# Inferring Ti and Si diffusivities from the growth of TiSi₂

A TiSi₂ layer grows between pure Ti and pure Si at 900 K. An inert marker, initially at the Ti/Si interface, is embedded in the silicide from the start and moves with its lattice. Let $y$ be the silicide thickness on the Ti side of the marker, $z$ that on the Si side, and $x=y+z$. These data are made for the exercise and rounded to whole nanometres:

| $t$ (s) | $y$ (nm) | $z$ (nm) |
|---|---|---|
| 400 | 53 | 7 |
| 900 | 77 | 8 |
| 1600 | 105 | 13 |
| 2500 | 129 | 15 |

Each thickness has an independent standard error $\sigma$ = 1 nm, rounding included. Times and temperature are taken as exact. The free energy of formation per formula unit at this temperature is an assumed model parameter, $|\Delta G_f|$ = 1.4 ± 0.1 eV. **Find $D_{\rm Ti}$ and $D_{\rm Si}$.**

## Step 1: The driving force

Take a line compound M$_a$Si$_b$ with local equilibrium at both interfaces. Measure chemical potentials per atom from the pure elements. Throughout the layer,

$$a\mu_{\rm M}+b\mu_{\rm Si}=\Delta G_f=-|\Delta G_f|.$$

**Predict:** how much does $\mu_{\rm Si}$ drop between the Si and M interfaces?

At the Si interface $\mu_{\rm Si}=0$. At the M interface $\mu_{\rm M}=0$, so $\mu_{\rm Si}=-|\Delta G_f|/b$. The drop is $|\Delta G_f|/b$. By the same argument, $\mu_{\rm M}$ drops by $|\Delta G_f|/a$ in the opposite direction.

## Step 2: From fluxes to growth

Let $\Omega$ be the constant volume per formula unit. Assume one-dimensional transport, diffusivities constant across the layer, no cross terms between the fluxes, and correlation factors of one. The mobility is then $D/kT$, with $D$ the tracer diffusivity. With fixed composition and no lattice sites created inside the layer, the fluxes are uniform and the potentials linear. In the lattice frame the flux magnitudes are

$$J_{\rm Si}=\frac{b}{\Omega}\frac{D_{\rm Si}}{kT}\frac{|\Delta G_f|}{b\,x}=\frac{D_{\rm Si}|\Delta G_f|}{\Omega kT\,x},\qquad J_{\rm M}=\frac{D_{\rm M}|\Delta G_f|}{\Omega kT\,x}.$$

**Predict:** which side of the marker thickens when Si moves?

The Ti side: Si crosses the layer and reacts with the metal there. Each new formula unit takes $b$ Si atoms. At the other interface, each takes $a$ arriving M atoms. With $g=|\Delta G_f|/kT$,

$$\frac{dy}{dt}=\frac{\Omega J_{\rm Si}}{b}=\frac{gD_{\rm Si}}{b\,x},\qquad \frac{dz}{dt}=\frac{\Omega J_{\rm M}}{a}=\frac{gD_{\rm M}}{a\,x}.$$

Adding these and integrating from $x=0$ gives

$$x^2=\frac{2|\Delta G_f|}{kT}\left(\frac{D_{\rm M}}{a}+\frac{D_{\rm Si}}{b}\right)t.$$

## Step 3: Invert the model

The total thickness yields one combination of the diffusivities. The marker supplies the second equation.

**Predict:** what are the diffusivities if $y=q\sqrt t$ and $z=r\sqrt t$?

Substitution into the two rate equations, with $a=1$ and $b=2$, gives

$$D_{\rm Si}=\frac{kT}{|\Delta G_f|}\,q(q+r),\qquad D_{\rm Ti}=\frac{kT}{2|\Delta G_f|}\,r(q+r).$$

Since all thickness errors are equal, least squares on $y$ and $z$ against $\sqrt t$ gives

$$q=\frac{\sum_i y_i\sqrt{t_i}}{\sum_i t_i},\qquad r=\frac{\sum_i z_i\sqrt{t_i}}{\sum_i t_i}.$$

The data yield $q$ = 2.60 nm s$^{-1/2}$ and $r$ = 0.306 nm s$^{-1/2}$. The sum of squared residuals divided by $\sigma^2$ is 6.76; its expected value is 6, from eight readings minus two fitted slopes.

Do the thicknesses on both sides of the marker follow the $\sqrt t$ growth that the model predicts? The readings at 900 K are plotted against $\sqrt t$, together with the fitted lines $q\sqrt t$ and $r\sqrt t$ through the origin. Both sets lie close to their lines, and the line for the Ti side is much steeper.

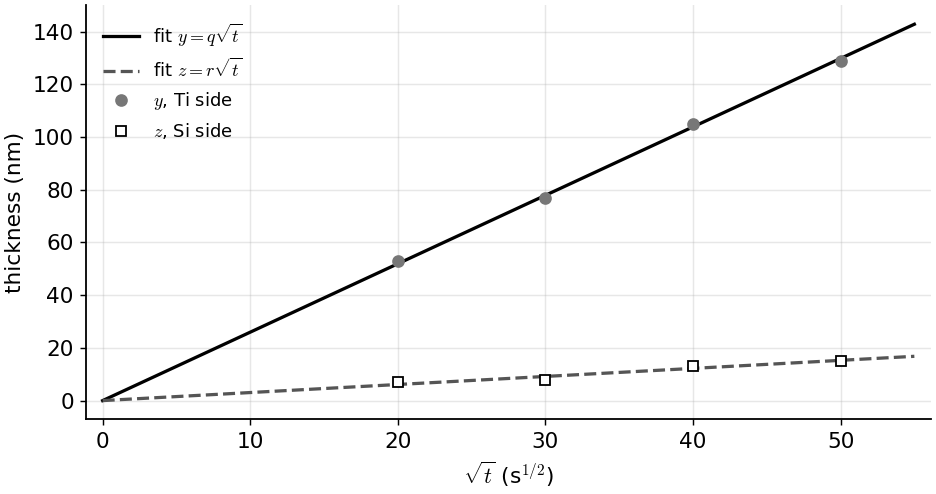

## Step 4: Carry the errors through

Each slope has standard error $\varepsilon=\sigma/\sqrt{\sum_i t_i}$, and the two slope errors are independent.

**Predict:** may the errors of $q$ and $q+r$ be treated as independent?

No: $q$ occurs in both. Differentiating the complete products gives, to first order,

$$\left(\frac{\delta D_{\rm Si}}{D_{\rm Si}}\right)_{\rm data}=\varepsilon\frac{\sqrt{(2q+r)^2+q^2}}{q(q+r)},$$

$$\left(\frac{\delta D_{\rm Ti}}{D_{\rm Ti}}\right)_{\rm data}=\varepsilon\frac{\sqrt{(q+2r)^2+r^2}}{r(q+r)}.$$

These are 1.1% for Si and 4.9% for Ti. The formation energy adds an independent relative error $\delta|\Delta G_f|/|\Delta G_f|$ = 7.1%, the larger contribution for both. Adding in quadrature gives the model's results:

- $D_{\rm Si}$ = 0.417 ± 0.030 nm²/s
- $D_{\rm Ti}$ = 0.0246 ± 0.0021 nm²/s

## Step 5: Identify the main mover

**Predict:** does the uncertainty in $|\Delta G_f|$ affect the ratio of the diffusivities?

It cancels:

$$\frac{J_{\rm Ti}}{J_{\rm Si}}=\frac{D_{\rm Ti}}{D_{\rm Si}}=\frac{r}{2q},\qquad \frac{\delta(D_{\rm Ti}/D_{\rm Si})}{D_{\rm Ti}/D_{\rm Si}}=\varepsilon\sqrt{\frac1{q^2}+\frac1{r^2}}.$$

The ratio is 0.0588 ± 0.0026, so Si is the main mover in this model. An error in $|\Delta G_f|$ rescales both diffusivities together and leaves this conclusion unchanged.